# Equivalent stress time of a voltage ramp

**Student:** A ramp passes through many voltages, while a constant stress stays at one. In what sense can a ramp be given an equivalent time at its final voltage?

**Lecturer:** In the sense of equal trap density. Take two identical oxide capacitors at the same fixed temperature. Let $V\ge 0$ be the magnitude of the voltage across the oxide, with the same polarity for both. One capacitor is ramped up to $V_f$, the other is held at $V_f$. The equivalent time $t_{\rm eq}$ is the holding time after which both have the same trap density $N$. I use three premises.

1. **Dose.** The trap density depends on the stress history through one number, the accumulated dose
$$D(t)=D_i+\int_0^t k\big(V(t')\big)\,dt',\qquad N=F(D).$$
The function $F$ is strictly increasing and is the same for both capacitors, and both start with the same dose $D_i$. The rate factor $k$ is measured in reciprocal seconds, so $D$ is a pure number.

2. **Exponential acceleration.** $k(V)=k_0e^{gV}$ with constants $k_0>0$ and $g>0$. The exponential is the natural one, and $g$ is measured in reciprocal volts.

3. **Linear ramp.** $V(t)=V_0+Rt$ with $R>0$ and $V_f>V_0$. The traps are counted at the moment when $V_f$ is reached.

## Does the first premise force linear growth?

**Student:** You integrate $k$ over time. Doesn't that assume that traps accumulate in proportion to time?

**Lecturer:** The dose does so at constant voltage, but the trap density need not, because $F$ is free. Take $D_i=0$ and $F(D)=AD^{\alpha}$ with $A>0$ and $\alpha>0$. At constant voltage $D=kt$, and therefore
$$N=A(kt)^{\alpha}.$$
For $\alpha<1$ this growth slows down with time, and the premise still holds.

**Student:** Then I can differentiate it and get the rate $\alpha A k^{\alpha}t^{\alpha-1}$. May I insert $k(V(t))$ there and integrate along the ramp?

**Lecturer:** Test the proposal on a simpler history. Set $\alpha=1/2$, so that the proposed rate is $A\sqrt{k}/(2\sqrt{t})$. Apply $k=1/\tau$ for a time $\tau$, then $k=4/\tau$ for another time $\tau$. Your integral gives
$$A\left[1+2(\sqrt2-1)\right]=(2\sqrt2-1)A.$$
Now apply the strong stress first:
$$A\left[2+(\sqrt2-1)\right]=(1+\sqrt2)A.$$
The dose is $1+4=5$ in both orders, so premise 1 demands one and the same density, $\sqrt5\,A$. Your integral yields two different densities and so contradicts the premise.

**Student:** But the rate was correct at constant voltage. Which step broke it?

**Lecturer:** At constant voltage the clock time $t$ and the dose are tied together by $D=kt$. When the voltage changes, that tie is lost, and $t$ no longer tells how far the damage has advanced. Where $F$ is differentiable and the voltage is continuous, the chain rule applied to $N=F(D)$ gives the rate:
$$\frac{dN}{dt}=F'(D)\,\frac{dD}{dt}=F'(D)\,k(V).$$
For the power law, $F'(D)=\alpha A D^{\alpha-1}$ and $D=(N/A)^{1/\alpha}$. Substituting the second into the first gives, for $N>0$,
$$\frac{dN}{dt}=\alpha A^{1/\alpha}\,k(V)\,N^{1-1/\alpha}.$$
The clock time has dropped out. The rate depends on the present voltage and on the traps already present, and this form may be followed along a ramp.

## From equal traps to equal doses

**Student:** So I must know $F$ before I can compare the two capacitors?

**Lecturer:** No. A strictly increasing function takes each of its values once. Hence
$$F(D_{\rm ramp})=F(D_{\rm const})\quad\Longleftrightarrow\quad D_{\rm ramp}=D_{\rm const}.$$
Both doses contain the same $D_i$, which cancels. What remains is to equate the doses added by the two stresses.

**Student:** And if the trap density saturates, so that $F$ becomes flat?

**Lecturer:** Then one direction of the equivalence survives: equal doses still give equal densities. The other direction fails on the flat part, where several holding times give the same density. Strict increase is what makes $t_{\rm eq}$ unique.

## The two doses

**Lecturer:** The ramp reaches $V_f$ at the time $(V_f-V_0)/R$. Its added dose is
$$\Delta D_{\rm ramp}=\int_0^{(V_f-V_0)/R}k_0e^{g(V_0+Rt)}\,dt.$$
Change the variable to the voltage $u=V_0+Rt$. Then $dt=du/R$, and the limits become $V_0$ and $V_f$:
$$\Delta D_{\rm ramp}=\frac{k_0}{R}\int_{V_0}^{V_f}e^{gu}\,du=\frac{k_0}{gR}\left(e^{gV_f}-e^{gV_0}\right).$$
The capacitor held at $V_f$ for a time $t$ has a constant integrand, so
$$\Delta D_{\rm const}=k_0e^{gV_f}\,t.$$
Set the two equal at $t=t_{\rm eq}$ and divide by $k_0e^{gV_f}$:
$$\boxed{\,t_{\rm eq}=\frac{1-e^{-g(V_f-V_0)}}{gR}\,}$$
Neither $k_0$ nor $F$ is left in the result.

**Student:** I was expecting $1/(gR)$.

**Lecturer:** That is the limit in which the starting contribution vanishes. The term $e^{gV_0}$ came from the lower end of the integral. Relative to $1/(gR)$ it lowers the equivalent time by the fraction $e^{-g(V_f-V_0)}$. For $g(V_f-V_0)\to\infty$ this fraction tends to zero, and
$$t_{\rm eq}\to\frac{1}{gR}.$$
If you tolerate a fractional error $\varepsilon$, with $0<\varepsilon<1$, the condition is $g(V_f-V_0)\ge\ln(1/\varepsilon)$.

**Student:** What about the opposite case, a very short ramp?

**Lecturer:** Write $x=g(V_f-V_0)$. For $x\to0$, $1-e^{-x}$ approaches $x$ in the sense that their ratio tends to 1. Then $t_{\rm eq}$ approaches $(V_f-V_0)/R$, the duration of the ramp. This is as it must be, since the voltage then hardly differs from $V_f$ throughout.

The step from the short-ramp limit to the long-ramp limit is plotted with all times multiplied by $gR$, so that $x$ is the only variable left and no values of $g$ and $R$ need be chosen. The equivalent time first follows the duration of the ramp, bends away from it around $x=1$, where the two limits cross, and then levels off at $1/(gR)$ while the duration keeps growing.

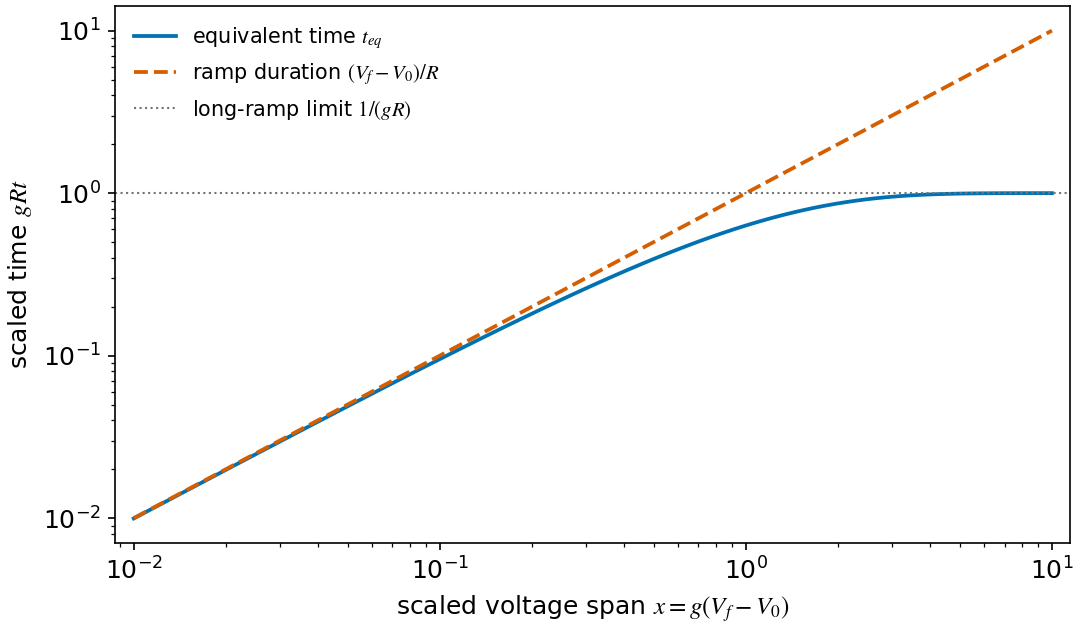

## Why the final voltage counts so much

**Student:** For a long ramp, $1/(gR)$ doesn't contain the duration at all. If I start lower, the stress lasts longer. Where does the extra time go?

**Lecturer:** It is spent at voltages where $k$ is small. Consider the last $s$ volts of the ramp, with $0<s\le V_f-V_0$. Replacing $V_0$ by $V_f-s$ in the dose integral gives
$$\Delta D_{\rm last}=\frac{k_0e^{gV_f}}{gR}\left(1-e^{-gs}\right).$$
In the limit of a vanishing starting contribution, the total is the factor in front of the bracket. The last $s$ volts therefore supply the fraction $1-e^{-gs}$. For $s=1/g$ that is $1-1/e$, or 63.2 percent of the dose. Crossing this interval takes the time $1/(gR)$.

**Student:** So the equivalent time equals the time for the last $1/g$ volts, although that interval does not supply the whole dose?

**Lecturer:** Yes. Within the interval the voltage is below $V_f$ until the end, so its dose falls short of a full hold at $V_f$ by the fraction $1/e$. The part of the ramp below the interval supplies exactly this missing fraction in the same limit.

## Does the exponential have to hold down to zero volts?

**Student:** I object to premise 2. It gives $k(0)=k_0>0$, so an unbiased capacitor would generate traps. My ramp starts at zero.

**Lecturer:** Then weaken the premise. Let the exponential hold from some voltage $V_1$ up to $V_f$, with $V_0\le V_1<V_f$. Below $V_1$ require merely
$$0\le k(V)\le k(V_1).$$
This allows $k(0)=0$. Split the ramp at $V_1$. The upper part is covered by the boxed formula with $V_0$ replaced by $V_1$. The lower part lasts $(V_1-V_0)/R$, and its dose lies between zero and $k(V_1)(V_1-V_0)/R$. Divide by $k(V_f)$, using $k(V_1)/k(V_f)=e^{-g(V_f-V_1)}$:
$$\frac{1-e^{-y}}{gR}\;\le\;t_{\rm eq}\;\le\;\frac{1-e^{-y}}{gR}+\frac{V_1-V_0}{R}\,e^{-y},\qquad y=g(V_f-V_1).$$
Taking out the factor $1/(gR)$ gives
$$1-e^{-y}\;\le\;gR\,t_{\rm eq}\;\le\;1+\left[g(V_1-V_0)-1\right]e^{-y}.$$
With $V_0$ and $V_1$ fixed, both bounds tend to 1 as $V_f$ rises, provided the exponential extends that far. The result $1/(gR)$ therefore survives without any exponential law near zero bias.

## What happens after the peak?

**Student:** The voltage must come down again. Does the way down count?

**Lecturer:** It does if you count traps afterwards. Return to premise 2 on the whole range and let the voltage fall from $V_f$ to $V_0$ at the rate $R_d>0$. The substitution $u=V_f-R_dt$ turns the dose of this leg into the same voltage integral, divided by $R_d$ instead of $R$. The equivalent time of the full triangle is
$$t_{\rm triangle}=\frac{1-e^{-g(V_f-V_0)}}{g}\left(\frac1R+\frac1{R_d}\right).$$
With $R_d=R$ it is twice the value for the upward leg. Our definition stops the count at the peak, so the factor 2 does not enter $t_{\rm eq}$.

**Student:** Can I also compare the ramp with a hold at some other voltage $V_h$?

**Lecturer:** Yes, if $V_h$ lies in the range of the exponential law. Equal dose requires $k(V_h)\,t_h=k(V_f)\,t_{\rm eq}$, and hence
$$t_h=t_{\rm eq}\,e^{g(V_f-V_h)}.$$
A hold below $V_f$ must last longer than $t_{\rm eq}$.

## A ramp on a 5 nm oxide

**Student:** Let me try numbers. I have a SiO$_2$ capacitor of thickness $d=$ 5 nm and a ramp of 1 V/s from 0 V to 6 V. What do I use for $g$?

**Lecturer:** Use a model value. Suppose that the rate factor follows $e^{\gamma E}$ with the uniform oxide field $E=V/d$. Comparing exponents gives $g=\gamma/d$. I assume $\gamma=$ 40 nm/V, and I assume that the exponential law holds from $V_1=$ 4 V upward, with the weaker condition below. The times that follow belong to this model.

**Student:** Then $g=$ 8 V$^{-1}$, and
$$t_{\rm eq}\simeq\frac1{gR}$$
comes to 0.125 s. The ramp itself lasts 6 s. How much does the uncertain low-voltage part matter?

**Lecturer:** Insert the values into the two bounds. The lower one puts $gR\,t_{\rm eq}$ below 1 by at most 1.1 × 10⁻⁷, and the upper one puts it above 1 by at most 3.5 × 10⁻⁶. The second number is the larger, so within the model $1/(gR)$ is correct to that fraction.

**Student:** And a hold at 5 V that creates as many traps?

**Lecturer:** It takes $t_{\rm eq}e^{g(V_f-V_h)}$, which is 373 s. So this ramp, a hold of 0.125 s at 6 V and a hold of 373 s at 5 V leave the model capacitor with the same trap density, within the fraction of dose just bounded and the rounding of the times.